# Why a vanishing defect can still mix two momenta

We diagonalized a three-wave model of a one-dimensional crystal with period $a$, described in a doubled cell. A defect couples the wave at $k=0$, with energy zero, to the even combination of the two waves at $k=\pi/a$. That combination has energy $t+w$, where $t$ is the kinetic energy and $w<0$ is the coupling of its two waves by the periodic potential. The defect coupling to each wave is $v$, and $W(k)$ is the share of the lowest state at momentum $k$.

Along the $10^{-1}$ gridmark in Fig. 1, the three rising curves are crossed one decade apart, each time at $|v|$ near a quarter of its $t+w$. The curves are copies of one another, shifted sideways, because only $|v|/(t+w)$ matters. The energy gap therefore protects the state's momentum: for weak coupling the admixed amplitude is proportional to $v/(t+w)$, and its weight to the square, which sets the slope of the straight parts.

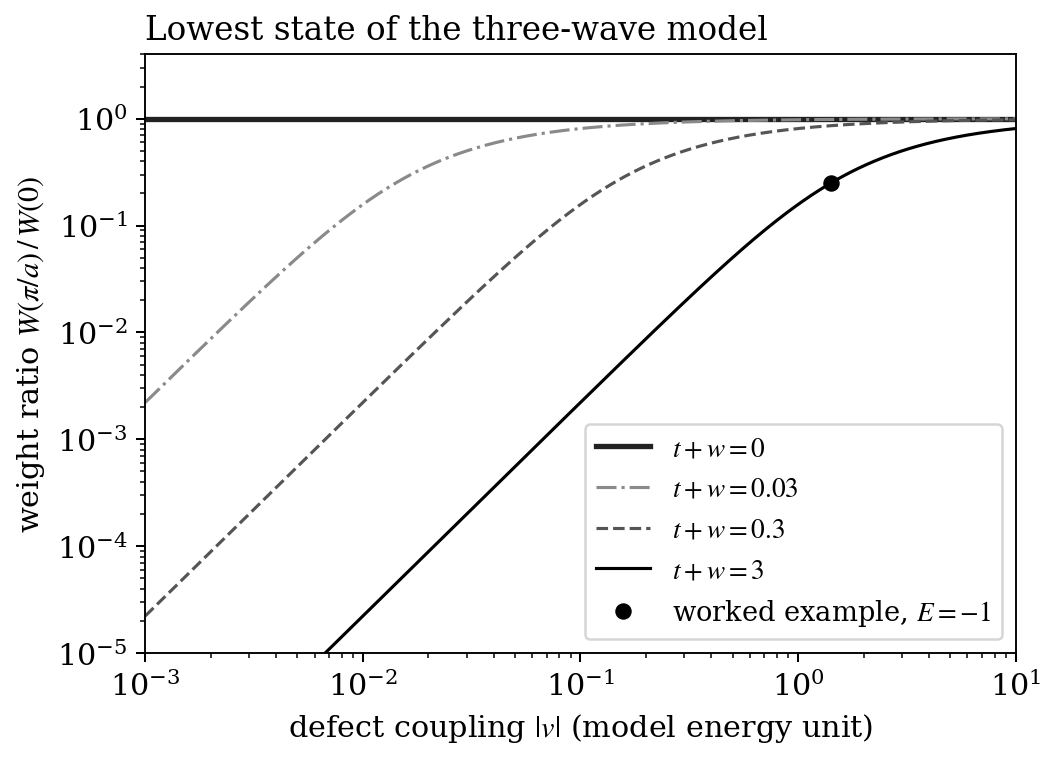

**Figure 1.** Ratio of the lowest state's weights at $k=\pi/a$ and $k=0$ against defect coupling, for four energy gaps $t+w$. Both axes are logarithmic; energies are in the model's arbitrary unit. The dot marks $t+w=3$, $v=-\sqrt2$, where the state has energy $E=-1$.

Each tenfold reduction of the gap moves the curve one decade to the left. At $t+w=0$ the protected region has left the axis altogether, and the thick line remains. Here $v$ is the only energy in the two-state problem. It sets the splitting, $2\sqrt2\,|v|$, but has no other energy to compete with, so it cannot affect the proportions of the mixture. The splitting closes as $v\to0$, while the mixing stays complete for every nonzero $v$. A strongly mixed state can thus signal a strong defect or merely a close coincidence of levels; the weight ratio alone does not distinguish them.